Dear Clara,

The Fokker–Planck equation of your trapped silica sphere is a steepest descent of free energy when the distance between probability densities is measured by transport. Each short time step minimises the free energy plus a transport cost, and the convexity of the trap bounds the decay of the excess free energy. I prove both statements from the premises below and then put in numbers for the sphere.

1. PREMISES AND CONVENTIONS

The position is x in R^d. The motion is overdamped, with constant scalar mobility μ (drift velocity = μ × force) and temperature T; k is Boltzmann's constant. The potential U is twice continuously differentiable, and there is a constant κ > 0 with

   Hess U(x) ≥ κ I   for all x.   (1)

P denotes the probability densities ρ with finite ∫|x|²ρ dx. A unit of length is fixed, so that ln ρ is the logarithm of a number. The free energy is

   F[ρ] = ∫ ρU dx + kT ∫ ρ ln ρ dx.

By (1), U lies above a quadratic function with positive curvature. Hence Z = ∫ exp(−U/kT) dx is finite, and ρ_eq = exp(−U/kT)/Z belongs to P. Inserting U = −kT ln ρ_eq − kT ln Z gives F[ρ] = kT ∫ ρ ln(ρ/ρ_eq) dx − kT ln Z, so the excess free energy is

   E[ρ] = F[ρ] − F[ρ_eq] = kT ∫ f ln f ρ_eq dx,   f = ρ/ρ_eq.   (2)

Jensen's inequality for the convex function f ln f gives E ≥ 0. The starting density ρ₀ is in P and has finite E₀ = E[ρ₀].

For ρ in P, both parts of F are bounded below. For the entropy part, take a Gaussian density g and write ρ ln ρ = ρ ln(ρ/g) + ρ ln g: the first term is at least −g/e and the second is integrable. So finite F means that both parts are finite.

Compactness. If E[ρ_j] ≤ C for a sequence, the functions f_j are uniformly integrable with respect to ρ_eq, because f ln f grows faster than f. By the Dunford–Pettis theorem a subsequence converges weakly: ∫ρ_j g dx → ∫ρ g dx for every bounded measurable g, with ρ again a probability density. The functional (2) is convex, and by Fatou's lemma it is lower semicontinuous in the L¹ norm. By Mazur's lemma it is then lower semicontinuous for weak convergence: E[ρ] ≤ lim inf E[ρ_j].

Transport distance. For ρ, σ in P,

   W²(ρ,σ) = min ∫∫ |x − y|² dπ(x,y),

where π runs over the joint distributions (couplings) with marginals ρ and σ. W is a metric. Brenier's theorem states that for densities in P the minimum is attained by a map y = S(x), the gradient of a convex function, which carries ρ to σ. W is lower semicontinuous for weak convergence: the optimal couplings of a weakly convergent sequence are tight, a limit point of them couples the limits, and |x − y|² is continuous and non-negative.

2. ONE TIME STEP

Take a time step τ > 0 and write h = μτ. Given ρₙ, let ρₙ₊₁ minimise

   J(ρ) = F[ρ] + W²(ρ,ρₙ)/(2h)   over P.   (3)

The cost has a mechanical meaning. Dragging a particle over a distance s in time τ at constant speed needs the force s/(μτ), hence the work s²/(μτ). The second term in (3) is half the mean of this work.

A minimiser exists. Along a minimising sequence J is bounded, hence E is bounded, and a subsequence converges weakly. Both terms are lower semicontinuous, so the limit attains the infimum. Its distance from ρₙ is finite, so it has a finite second moment and belongs to P.

Write Wₙ = W(ρₙ₊₁,ρₙ) and Eₙ = E[ρₙ]. Comparing the minimiser with the competitor ρₙ gives Wₙ² ≤ 2h(Eₙ − Eₙ₊₁). Summing over n and using E ≥ 0,

   Σ Wₙ² ≤ 2μτ E₀.   (4)

3. THE CONDITION SATISFIED BY THE MINIMISER

Let ξ be a smooth vector field that vanishes outside a bounded set. For small |ε| the map x → x + εξ(x) is smooth and invertible. It carries ρ = ρₙ₊₁ to a density ρ^ε with

   ρ^ε(x + εξ) det(I + ε∇ξ) = ρ(x).

Changing variables in F,

   F[ρ^ε] = ∫ ρ [U(x + εξ) + kT ln ρ − kT ln det(I + ε∇ξ)] dx.

Since ln det(I + ε∇ξ) = ε div ξ + O(ε²) uniformly in x,

   F[ρ^ε] − F[ρ] = ε ∫ ρ (∇U·ξ − kT div ξ) dx + O(ε²).

Let S be the optimal map from ρₙ₊₁ to ρₙ. Pairing x + εξ(x) with S(x) is one allowed coupling of ρ^ε and ρₙ, so

   W²(ρ^ε,ρₙ) ≤ ∫ ρ |x + εξ − S|² dx = Wₙ² + 2ε ∫ ρ (x − S)·ξ dx + O(ε²).

Because ρ minimises J,

   0 ≤ J(ρ^ε) − J(ρ) ≤ ε { (1/h) ∫ ρ (x − S)·ξ dx + ∫ ρ (∇U·ξ − kT div ξ) dx } + O(ε²).

Both signs of ε are allowed, so the brace vanishes:

   ∫ ρₙ₊₁ (x − S)·ξ dx = −μτ ∫ ρₙ₊₁ (∇U·ξ − kT div ξ) dx.   (5)

Where ρ is smooth and positive, δF/δρ = U + kT ln ρ + kT. An integration by parts then turns (5) into (x − S)/τ = −μ ∇(δF/δρ): the displacement per time equals mobility times the thermodynamic force.

4. FROM STEPS TO THE FOKKER–PLANCK EQUATION

Let ζ be a smooth function that vanishes outside a bounded set, and let M be a bound on the norm of its Hessian. Since S carries ρₙ₊₁ to ρₙ,

   ∫ (ρₙ₊₁ − ρₙ) ζ dx = ∫ ρₙ₊₁ [ζ(x) − ζ(S(x))] dx.

By Taylor's theorem ζ(x) − ζ(S) differs from (x − S)·∇ζ(x) by at most M|x − S|²/2. Using (5) with ξ = ∇ζ,

   | ∫ (ρₙ₊₁ − ρₙ) ζ dx + μτ ∫ ρₙ₊₁ (∇U·∇ζ − kT Δζ) dx | ≤ M Wₙ²/2.   (6)

Define ρ^τ(0) = ρ₀ and ρ^τ(t) = ρₙ for (n−1)τ < t ≤ nτ. For t > 0 let N be the smallest integer with Nτ ≥ t. Summing (6) over n = 0, ..., N−1 and using (4),

   | ∫ (ρ^τ(t) − ρ₀) ζ dx + μ ∫₀^{Nτ} ∫ ρ^τ(s) (∇U·∇ζ − kT Δζ) dx ds | ≤ M μτ E₀.   (7)

The next task is to extract a limit. For s < t, at most (t − s + τ)/τ steps lie between ρ^τ(s) and ρ^τ(t). The triangle inequality, the Cauchy–Schwarz inequality and (4) give

   W(ρ^τ(s),ρ^τ(t)) ≤ √(2μE₀(t − s + τ)).

An optimal coupling also shows that |∫(ρ^τ(t) − ρ^τ(s))ζ dx| ≤ sup|∇ζ| · W(ρ^τ(s),ρ^τ(t)).

All steps have E ≤ E₀. By compactness and a diagonal choice there is a sequence τ → 0 along which ρ^τ(t) converges weakly for every rational t ≥ 0. The two estimates just given carry the convergence of ∫ρ^τ(t)ζ dx over to every real t ≥ 0. These integrals identify the weak limit, so compactness gives weak convergence to some ρ(t) for every t.

In (7) the function ∇U·∇ζ − kT Δζ is bounded, so dominated convergence applies to the time integral. The right side tends to zero, and

   ∫ (ρ(t) − ρ₀) ζ dx = −μ ∫₀^t ∫ ρ(s) (∇U·∇ζ − kT Δζ) dx ds.   (8)

This is the weak form of

   ∂ρ/∂t = μ div(ρ∇U + kT∇ρ) = μ div(ρ ∇(δF/δρ)),   (9)

where the last expression uses ρ∇ln ρ = ∇ρ. Every limit of the minimising steps therefore solves the Fokker–Planck equation with initial density ρ₀.

5. CONVEXITY ALONG TRANSPORT PATHS

Take ρ and σ in P with finite free energy, and let Q = ∇φ be the optimal map from ρ to σ. For 0 ≤ s ≤ 1 let ρ_s be the density carried from ρ by

   Q_s(x) = (1 − s)x + sQ(x).

Claim:

   F[ρ_s] ≤ (1 − s)F[ρ] + sF[σ] − κ s(1 − s) W²(ρ,σ)/2.   (10)

Potential part. By (1), the function U(x) − κ|x|²/2 is convex. Writing out its convexity inequality between x and y gives

   U((1 − s)x + sy) ≤ (1 − s)U(x) + sU(y) − κ s(1 − s)|x − y|²/2.

Set y = Q(x), multiply by ρ(x) and integrate. The last term becomes the last term of (10).

Entropy part. McCann's change-of-variables theorem applies to optimal maps between densities in P. It states that at ρ-almost every x the convex function φ has a second derivative H(x), which is symmetric and positive definite, and that

   ρ_s(Q_s(x)) det((1 − s)I + sH(x)) = ρ(x).

Therefore

   ∫ ρ_s ln ρ_s dx = ∫ ρ ln ρ dx − ∫ ρ ln det((1 − s)I + sH) dx.

Let λᵢ > 0 be the eigenvalues of H. Concavity of the logarithm gives ln(1 − s + sλᵢ) ≥ s ln λᵢ, hence ln det((1 − s)I + sH) ≥ s ln det H. At s = 1 the same formula reads ∫ρ ln det H dx = ∫ρ ln ρ dx − ∫σ ln σ dx. So

   ∫ ρ_s ln ρ_s dx ≤ (1 − s) ∫ ρ ln ρ dx + s ∫ σ ln σ dx.

Multiplying by kT and adding the potential part proves (10).

Two distance bounds are also needed. Pairing x with Q_s(x), and Q_s(x) with Q(x), gives

   W(ρ,ρ_s) ≤ s W(ρ,σ),   W(ρ_s,σ) ≤ (1 − s) W(ρ,σ).   (11)

6. DECAY IN ONE STEP

I now use the minimality of ρₙ₊₁ twice, each time with a competitor on a transport path that starts at ρₙ₊₁.

First path, towards ρₙ. By (11) the competitor ρ_s has distance at most (1 − s)Wₙ from ρₙ. Minimality and (10) give

   F[ρₙ₊₁] + Wₙ²/(2h) ≤ (1 − s)F[ρₙ₊₁] + sF[ρₙ] − κ s(1 − s)Wₙ²/2 + (1 − s)²Wₙ²/(2h).

Collect terms, divide by s and let s → 0:

   Eₙ − Eₙ₊₁ ≥ Wₙ²/h + κWₙ²/2 = (Wₙ²/h)(1 + κh/2).   (12)

Second path, towards ρ_eq. Put D = W(ρₙ₊₁,ρ_eq). By (11) and the triangle inequality the competitor has distance at most Wₙ + sD from ρₙ. Minimality and (10) give

   F[ρₙ₊₁] + Wₙ²/(2h) ≤ (1 − s)F[ρₙ₊₁] + sF[ρ_eq] − κ s(1 − s)D²/2 + (Wₙ + sD)²/(2h).

Again collect terms, divide by s and let s → 0:

   Eₙ₊₁ ≤ WₙD/h − κD²/2 ≤ Wₙ²/(2κh²).   (13)

The last inequality holds because the difference of its two sides is the square (κD − Wₙ/h)²/(2κ).

By (13), Wₙ²/h ≥ 2κh Eₙ₊₁. Inserting this in (12),

   Eₙ ≥ Eₙ₊₁ [1 + 2κh(1 + κh/2)] = (1 + κh)² Eₙ₊₁.

With h = μτ, each step obeys

   Eₙ₊₁ ≤ Eₙ/(1 + μκτ)².   (14)

7. DECAY IN CONTINUOUS TIME

Iterating (14) N times gives E[ρ^τ(t)] ≤ (1 + μκτ)^(−2N) E₀. As τ → 0, Nτ → t and the prefactor tends to exp(−2μκt). Weak lower semicontinuity of E then yields

   F[ρ(t)] − F[ρ_eq] ≤ exp(−2μκt) (F[ρ₀] − F[ρ_eq]).   (15)

This holds for every limit ρ(t) of the minimising steps, under (1) and with finite initial free energy.

8. THE HARMONIC TRAP

For one coordinate x of the sphere take U = κx²/2, so that (1) holds with equality. Here the limit ρ(t) is unique and explicit. Fix t and ζ, let Y be a standard normal variable with expectation ⟨·⟩, and for 0 ≤ s ≤ t set

   ψ(s,x) = ⟨ζ(x e^(−a) + bY)⟩,   a = μκ(t − s),   b² = (kT/κ)(1 − e^(−2a)).

Differentiating, and integrating by parts in Y, gives

   ∂ψ/∂s + μ(kT ∂²ψ/∂x² − κx ∂ψ/∂x) = 0,   ψ(t,x) = ζ(x).

By (8) and the product rule, a test function that depends smoothly on time and vanishes outside a bounded set satisfies

   d/ds ∫ρψ dx = ∫ρ [∂ψ/∂s + μ(kT ∂²ψ/∂x² − κx ∂ψ/∂x)] dx.

Our ψ and ∂ψ/∂x decay faster than any power of |x|, uniformly in s, since ζ has bounded support and b is bounded. Multiply ψ by a smooth cutoff at |x| = L: the extra terms contain derivatives of the cutoff and vanish as L → ∞. Hence ∫ρ(t)ζ dx = ∫ρ₀ ψ(0,x) dx, which fixes ρ(t). Every sequence τ → 0 thus has a subsequence with this same limit, so the steps converge without selecting a sequence.

The formula says that ρ(t) is the distribution of X₀e^(−μκt) + bY, where X₀ has density ρ₀, Y is independent of X₀, and b is taken at s = 0. A Gaussian with mean m₀ and variance v₀ stays Gaussian, with

   m(t) = m₀ e^(−μκt),   v(t) = kT/κ + (v₀ − kT/κ) e^(−2μκt).   (16)

For such a density ∫ρU dx = κ(m² + v)/2 and ∫ρ ln ρ dx = −[1 + ln(2πv)]/2. Subtracting the equilibrium values m = 0, v = kT/κ and writing r = κv/(kT),

   E = κm²/2 + (kT/2)(r − 1 − ln r).   (17)

If v₀ = kT/κ, then r = 1 at all times and E = (κm₀²/2) e^(−2μκt). This is equality in (15), so the rate 2μκ cannot be improved under premise (1).

9. NUMBERS FOR THE SPHERE

Take a silica sphere of radius R = 500 nm in water at 300 K, with an assumed viscosity η = 0.001 Pa s. Stokes' law for a rigid no-slip sphere in slow flow, far from walls, gives μ = 1/(6πηR) = 1.06 × 10⁸ m/(N s).

Before t = 0 the sphere is in equilibrium in a trap of stiffness κ₀ = 2 × 10⁻⁵ N/m. At t = 0 the trap centre jumps by 50 nm and the stiffness becomes κ = 10⁻⁵ N/m. Measured from the new centre, |m₀| = 50 nm and v₀ = kT/κ₀, so r starts at κ/κ₀ = 0.500.

The decay time in (15) is 1/(2μκ) = 0.471 ms. Equation (17) gives the initial excess E₀ = 3.11 kT. At t = 1 ms the bound (15) is 0.373 kT, while (16) and (17) give E = 0.362 kT, below the bound. These are values of the model with the assumed viscosity.

Time t is the variable in the plot of E/E₀, which compares the bound (15) with the result of (16) and (17) for trap-centre jumps of 50 nm and 10 nm and for no jump. The fixed values are R = 500 nm, T = 300 K, η = 0.001 Pa s, κ = 10⁻⁵ N/m and κ₀ = 2 × 10⁻⁵ N/m. With the larger jump the decay stays close to the bound, whereas with no jump, when only the variance relaxes, E/E₀ falls much faster.

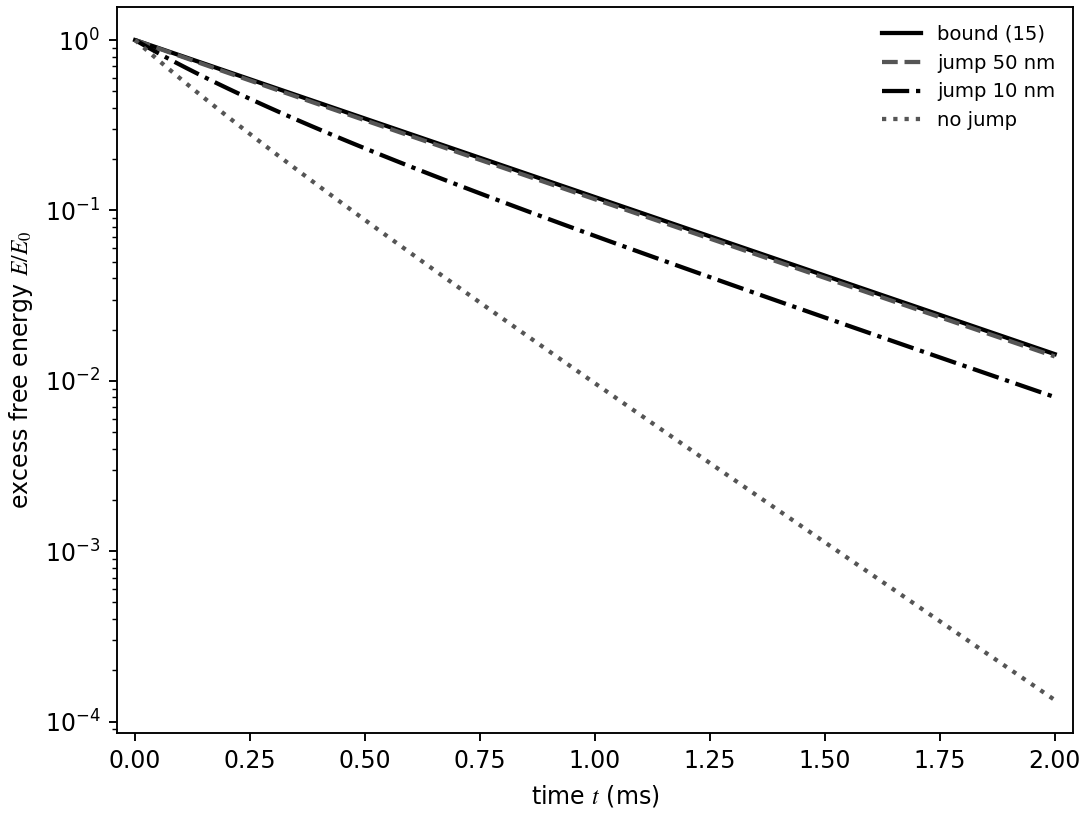

Tomas